The right angle at a sharp fin foot

A long SiGe fin is etched into a SiGe layer, and the trench floor lies in the same layer. If the sidewall is vertical, the material around the foot fills a wedge of opening angle ω = 3π/2. The leading stress then varies as r^(p − 1), where r is the distance from the foot and sin(3πp/2) = p. The assumption examined here is the vertical sidewall.

Premises

The material is linear elastic, isotropic and uniform in composition. The misfit strain is uniform, the strain along the fin is constant, and both faces are free of traction. There are no body forces, and the foot is perfectly sharp. Angles are in radians unless marked with °. Real exponents with 0 < p < 1 are considered: p > 0 keeps the displacement bounded, and p < 1 makes the stress singular.

Where the angle enters

A uniform misfit strain drops out of the compatibility condition, so the in-plane stress follows from a biharmonic Airy function φ. Let θ be measured from the bisector of the wedge, with the faces at θ = ±ω/2. For a field symmetric about the bisector, take

φ = r^(p + 1) f(θ), f(θ) = A cos((p + 1)θ) + B cos((p − 1)θ).

The first term is harmonic. The Laplacian of the second is 4pB r^(p − 1) cos((p − 1)θ), which is harmonic in turn, so φ is biharmonic. The stresses that act on the faces are

σ_θθ = ∂²φ/∂r² = p(p + 1) r^(p − 1) f(θ),
σ_rθ = −∂/∂r[(1/r) ∂φ/∂θ] = −p r^(p − 1) f′(θ).

Free faces require f = f′ = 0 at θ = ω/2; symmetry covers the other face. This gives

A cos((p + 1)ω/2) + B cos((p − 1)ω/2) = 0,
A (p + 1) sin((p + 1)ω/2) + B (p − 1) sin((p − 1)ω/2) = 0.

The determinant of this system is −[p sin ω + sin(pω)]. A nonzero field therefore needs

sin(pω) = −p sin ω.

Up to this point ω is free. The vertical sidewall enters now, in two places: it sets sin ω = −1 on the right and ω = 3π/2 on the left. The result is sin(3πp/2) = p.

The function sin(3πp/2) − p is strictly concave on 0 < p < 2/3. It starts from zero with positive slope, is positive at p = 1/3 and is negative at p = 2/3. It thus has one root p₀ in this interval, and p₀ lies between 1/3 and 2/3. For 2/3 ≤ p < 1 the sine is not positive, so no further root occurs. Antisymmetric fields obey sin(3πp/2) = −p, which requires p > 2/3, so they are less singular. Numerically,

p₀ = 0.5445, and the stress grows as r^(−0.4555).

The correction for a tapered sidewall

Let the sidewall lean by a small angle δ from the vertical, with δ > 0 for a fin that widens towards its foot. The open angle between sidewall and trench floor becomes π/2 + δ, and the material wedge shrinks to ω = 3π/2 − δ. Since sin ω = −cos δ, the condition becomes

sin[p(3π/2 − δ)] = p cos δ.

Put p = p₀ + p₁δ + O(δ²). The factor cos δ differs from 1 in second order, so the first correction comes through the argument of the sine:

cos(3πp₀/2) (3πp₁/2 − p₀) = p₁.

Because 1/3 < p₀ < 2/3, the angle 3πp₀/2 lies between π/2 and π. Its cosine is therefore −s, with s = √(1 − p₀²). Solving for p₁ gives

p₁ = p₀s/(1 + 3πs/2) = 0.0922 per radian.

The coefficient is positive. A fin that widens downwards has a weaker singularity, and an undercut fin, with δ < 0, has a stronger one. The elastic constants do not appear in the condition for p, so under these premises the correction is independent of the germanium content.

The first-order exponent p₀ + p₁δ is compared here with the root of the full condition, as the taper δ runs from undercut to widening fins. The two touch at the vertical sidewall, δ = 0, and the full exponent lies above the straight line on either side. The first-order formula thus underestimates the rise of p for a fin that widens downwards and overestimates its fall for an undercut one.

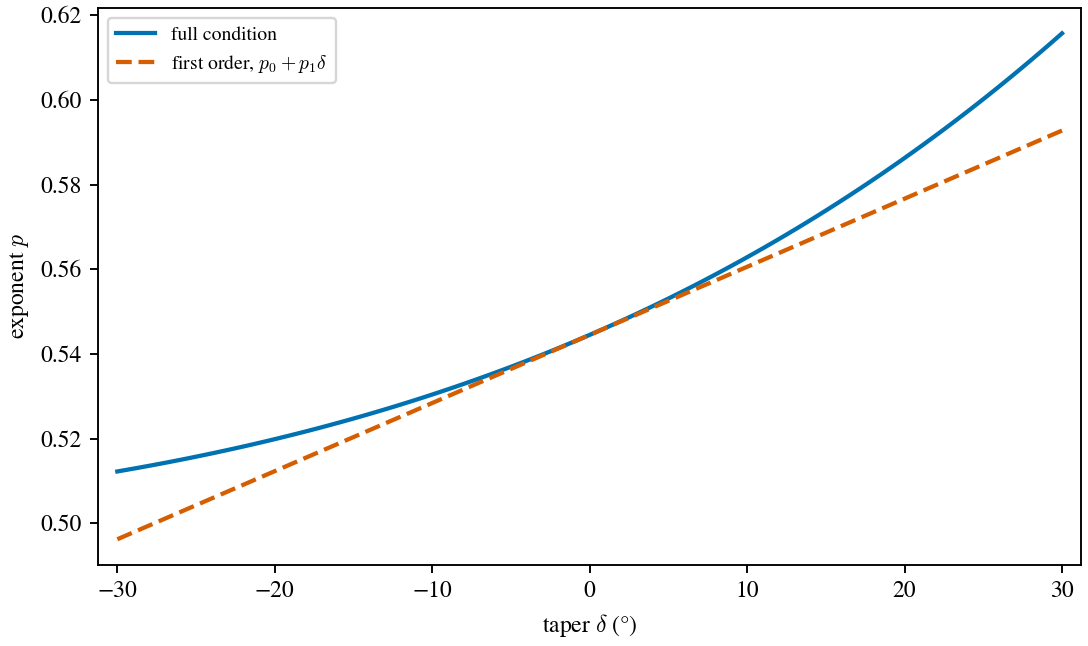

Size at the SiGe fin foot

Take an assumed taper of 5°. The first-order shift of the exponent is p₁δ = 0.00805. Solving the full condition gives p = 0.5531, a shift of 0.00860. The stress now grows as r^(−0.4469).

To turn this into a stress, compare σ_θθ on the bisector for the two shapes. Let the leading term have the same value at a reference distance L in both. At distance r their ratio is

σ(tapered)/σ(vertical) = (r/L)^(p − p₀) = 1 + p₁δ ln(r/L) + O(δ²).

For an assumed L = 10 nm and an assumed r = 1 nm, the first-order formula gives a reduction of 1.9 percent. The full exponent gives 2.0 percent. These values belong to the model with the stated taper and distances.

At fixed r the correction is linear in δ, but its logarithm grows without bound as r → 0. The expansion of the stress therefore requires p₁|δ| ln(L/r) ≪ 1 as well as small δ, whereas the expansion of the exponent requires small δ alone.